Kadanoff polaron mobility from three states

Let a slow electron in a polar crystal scatter from optical phonons alone. Three states suffice to show how phonon absorption fixes the mobility.

Conventions. SI units; e > 0; mobility is drift speed divided by field. The band is isotropic and parabolic with mass m, the LO phonons have one angular frequency ω, b = ħω/kT and N = 1/(exp(b) − 1). The Feynman parameters v > w are pure numbers, in units of ω, and v > 1.

Step 1. The particle

Bind the electron by a spring to an auxiliary mass m(v²/w² − 1), with spring constant m(v² − w²)ω². The total mass is M = m(v/w)², and the internal oscillation has frequency vω. With X the centre of mass and r the relative coordinate, the electron sits at

x = X + s r, s = 1 − w²/v².

The particle starts at rest with its oscillator in the ground state and absorbs one phonon of wavevector k. Predict: can the oscillator become excited?

It cannot. The phonon brings ħω, and the oscillator needs vħω, which is larger. All the energy becomes centre-of-mass motion, ħ²k²/2M = ħω. With ℓ = √(ħ/2mω) this gives kℓ = v/w.

The Gaussian ground state reduces the squared coupling by

exp(−s k²ℓ²/v) = exp(−R), R = (v² − w²)/(w²v).

Step 2. The absorption rate

Take the Fröhlich coupling |V_k|² = 4πα(ħω)²ℓ/(Ωk²), where Ω is the crystal volume and

α = (e²/4πε₀ħ) √(m/2ħω) (1/ε∞ − 1/ε_s).

The golden rule, summed over k with q = kℓ, gives

rate = 4αωN ∫ dq exp(−s q²/v) δ(w²q²/v² − 1) = gN,
g = 2αω(v/w) exp(−R).

The delta function contributes v/(2w).

Step 3. Three states

Let A move with velocity +u and B with −u, where u² = kT/M is the thermal mean square of one velocity component. Let S represent the shell reached by absorption: it lies ħω higher and has zero mean velocity. A and B each go to S at rate gN; S returns to each at rate g(N + 1).

Predict: how fast does an imbalance between A and B decay?

S feeds both equally, so the returns cancel in the difference. The imbalance decays at rate gN, whatever the value of b.

Now apply a weak force F = eE along +u. The Boltzmann field term, evaluated on a Maxwell distribution, adds +Fu p₀/kT to A, the opposite to B and nothing to S. Here p₀ = 1/(2 + exp(−b)) is the equilibrium occupation of A. In the steady state

gN(p_A − p_B) = 2Fu p₀/kT.

The drift speed is u(p_A − p_B), so

μ₃ = [e/(MgN)] · 2/(2 + exp(−b)).

Step 4. The general statement

In three dimensions the slow carriers have momenta P with P² of order MkT, while the shell has K² = 2Mħω. As b → ∞, P/K → 0: the absorption rate tends to gN and the shell is filled evenly in all directions. Emission from it then restores no drift. In the Maxwell distribution the fraction of carriers with energy ħω or more vanishes as b → ∞, and their share of the current vanishes too. The relaxation rate is therefore gN, with N → exp(−b), and

μ_K = e exp(b)/(Mg) = [e/(2mαω)] (w/v)³ exp(b) exp(R).

Predict: where does the cube come from? Two powers come from M and one from g.

The three-state model differs by the factor

μ₃/μ_K = 2(1 − y)/(2 + y), y = exp(−b),

which tends to 1 as b → ∞.

Step 5. Numbers for an AgBr-based model at 40 K

Compiled values (Rakita 2019, 300 K) are ε_s = 12.5, ε∞ = 4.7 and an LO wavenumber of 129.9 cm⁻¹. The model keeps them at 40 K. Its assumed parameters are m = 0.2 electron masses, v = 3.2 and w = 2.75.

α = 1.73
M/m = 1.35
R = 0.111
b = 4.67
gN = 8.30 × 10¹¹ s⁻¹
μ_K = 7900 cm²/(V s)
μ₃ = 7790 cm²/(V s)

The three-state value lies below the limiting formula by the fraction 3y/(2 + y), here 1.40 percent.

Last prediction: cool the model to 30 K with all other parameters fixed. By what factor does μ_K grow?

Only exp(b) changes, so the factor is 4.75.

Step 5 is extended here to other temperatures: μ_K and μ₃ are plotted against T, with ε_s = 12.5, ε∞ = 4.7, the LO wavenumber 129.9 cm⁻¹, m = 0.2 electron masses, v = 3.2 and w = 2.75 held fixed. Both mobilities rise steeply on cooling and nearly coincide at the marked temperatures, 30 K and 40 K. On warming the curves separate, with the three-state value falling increasingly below the limiting formula.

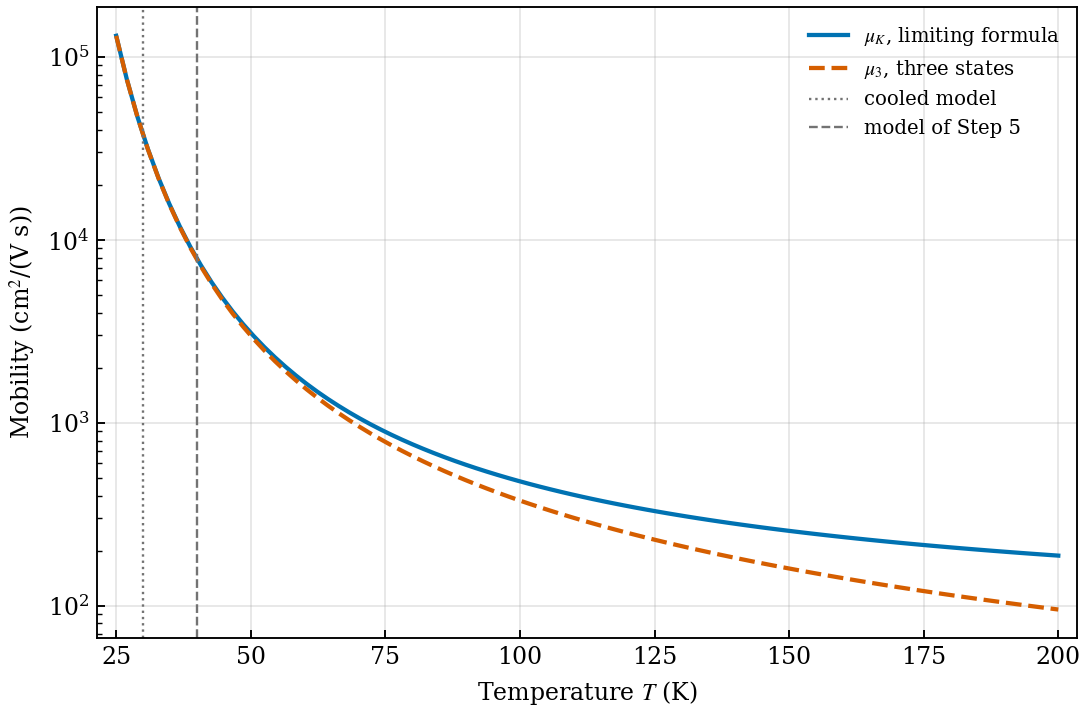

